**A two-box model of steady mixed-oxide growth on SiGe**

**Premises and conventions**

A Si₁₋ₓGeₓ alloy with bulk Ge fraction x₀ = 0.2 oxidizes in high-pressure steam at 500 °C. The oxide/alloy interface moves into the alloy at constant speed v, measured relative to the undisturbed alloy. The coordinate z starts at the interface and points into the alloy. In the frame of the interface the alloy therefore drifts toward the oxide at speed v.

Further premises are:

- The number of Si and Ge atoms per volume of alloy is the same at every composition, and Si and Ge exchange one for one with a constant interdiffusion coefficient D.
- Every alloy atom that reaches the interface becomes an oxide cation and stays where it was incorporated.
- The oxide being formed has the Ge cation fraction y = Ge/(Si + Ge) = k xₛ. Here xₛ is the alloy's Ge fraction at the interface, and k is a constant with 0 < k < 1.

Amounts of Ge per area are divided by the number of atoms per volume of alloy. They thus become thicknesses of pure Ge at that atomic density, and Ge fluxes become speeds. The natural length is λ = D/v.

**The model**

One box has one composition and cannot show a decay with depth, so the smallest model that can has two boxes. Box 1 touches the oxide, has thickness λ/2 and Ge fraction x₁ = xₛ. Box 2 receives fresh alloy, has thickness λ and Ge fraction x₂. Drift carries Ge from box 2 to box 1 at the rate v x₂. Exchange of Ge for Si adds a net rate v(x₂ − x₁) in the same direction; this is negative when box 1 is richer in Ge. The choice of thicknesses and exchange speed is derived from the continuous alloy below.

The Ge balances are

(λ/2) dx₁/dt = v x₂ + v(x₂ − x₁) − v k x₁

λ dx₂/dt = v x₀ − v x₂ − v(x₂ − x₁)

**Steady solution**

With both time derivatives zero, the sum of the balances gives v x₀ = v k x₁. Hence

y = k x₁ = x₀,  x₁ = x₀/k.

The second balance then gives

x₂ = (x₀ + x₁)/2.

The excess over the bulk composition is halved from box 1 to box 2. The total excess Ge thickness is

E = (λ/2)(x₁ − x₀) + λ(x₂ − x₀) = λ(x₁ − x₀) = x₀(1/k − 1) D/v.

The partition coefficient sets the enrichment of the alloy, while the steady oxide has the bulk cation fraction whatever the value of k in the admissible range found below.

**How the layer forms**

Let s = vt/λ. The deviations of x₁ and x₂ from their steady values obey a linear system with the matrix

M = [[−2(1 + k), 4], [1, −2]].

Its trace is −(4 + 2k) and its determinant is 4k, so its eigenvalues are

μ± = −(2 + k) ± √(4 + k²).

Since √(4 + k²) < 2 + k for k > 0, both are negative and the steady state is stable.

Let oxidation start with x₁ = x₂ = x₀. The initial derivatives are dx₁/ds = 2x₀(1 − k) > 0 and dx₂/ds = 0. The derivatives at later times follow by applying exp(Ms), which has no negative entries because the off-diagonal entries of M are positive. Neither composition can therefore fall, and x₁ rises from x₀ to x₀/k. Meanwhile y rises from k x₀ to x₀.

Adding the two balances relates the growth of the excess to the oxide composition:

d(λx₁/2 + λx₂)/dt = v(x₀ − y).

Integrated over the whole transient, the right side equals E. The excess Ge equals in amount the Ge by which the oxide formed during the transient falls short of the bulk fraction x₀.

**The continuous alloy**

The Ge flux toward the oxide is

Φ = v x + D dx/dz.

In the steady state Φ does not depend on z. Deep in the alloy x → x₀ and dx/dz → 0, so Φ = v x₀. At the interface the oxide takes up v y, so y = x₀ and xₛ = x₀/k. The remaining equation, D dx/dz = −v(x − x₀), has the solution

x(z) = x₀ + x₀(1/k − 1) exp(−vz/D).

Integration of x − x₀ from z = 0 to infinity gives the excess thickness x₀(1/k − 1)D/v.

**Why two boxes reproduce it**

Take the two points z = 0 and z = λ ln 2. For any steady flux Φ, the general solution is x = Φ/v + C exp(−z/λ), with a constant C. At the two points this reads

x₁ = Φ/v + C,  x₂ = Φ/v + C/2.

Eliminating C gives

Φ = v(2x₂ − x₁) = v x₂ + v(x₂ − x₁),

which is the flux between the boxes.

The excess in the continuous alloy divides at the same depth. Between z = 0 and λ ln 2 it is (λ/2)(x₁ − x₀). Beyond λ ln 2 it is (λ/2)(x₁ − x₀) = λ(x₂ − x₀). These are the excess amounts in boxes 1 and 2. The box thicknesses are thus storage lengths that reproduce these amounts; they are not the widths of the two depth intervals.

The model consequently gives the steady oxide composition, the alloy composition at both points and the total excess without discretization error. The matching used the steady profile, so the relaxation rates −μ± v/λ are results for the two boxes and are not derived for the continuous alloy.

**Numbers**

The model parameters are an assumed partition coefficient k = 0.4, an assumed interface speed v = 0.001 nm/s and an assumed effective interdiffusion coefficient D = 0.0015 nm²/s. The effects of temperature and steam pressure are contained in these constants. They give λ = 1.50 nm, and the second point lies at z = 1.04 nm.

| Steady quantity | Two boxes | Continuous alloy |
|---|---|---|
| Oxide cation fraction y | 0.200 | 0.200 |
| Ge fraction at the interface | 0.500 | 0.500 |
| Ge fraction at z = λ ln 2 | 0.350 | 0.350 |
| Excess Ge thickness (nm) | 0.450 | 0.450 |

The first oxide has y = 0.0800. The slower of the two relaxation times of the box model, λ/(v|μ₊|), is 4160 s. During this time the interface consumes 4.16 nm of alloy.

**The admissible range of k**

A Ge fraction cannot exceed 1. The condition x₀/k ≤ 1 therefore requires

k ≥ x₀.

The assumed k satisfies it. At the limit k = x₀ the interface is pure Ge, and the excess thickness reaches (1 − x₀)λ = 1.20 nm for the same D and v.

k runs from x₀ to 1 in the figure, which shows the steady Ge fractions x₁ and x₂ of the two boxes and y of the oxide at fixed x₀ = 0.2. Toward smaller k both alloy fractions rise, and x₁ reaches 1 at k = x₀, while y stays at x₀ throughout.

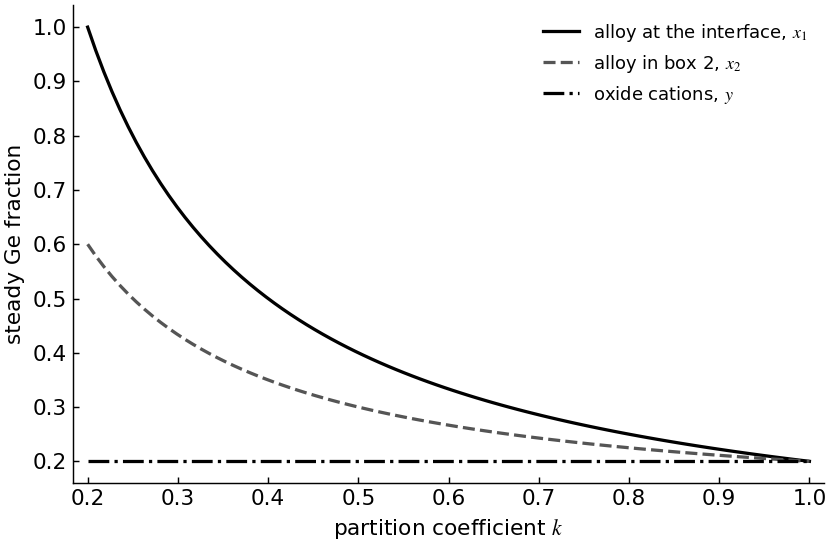

If k < x₀, then y = k xₛ ≤ k < x₀ at every admissible interface composition. The alloy then gains excess Ge at a rate v(x₀ − y) ≥ v(x₀ − k) > 0. No stationary layer can exist under the premise of constant k and v. This argument uses the Ge balance and the bound xₛ ≤ 1, so it holds for the two boxes and for the continuous alloy alike.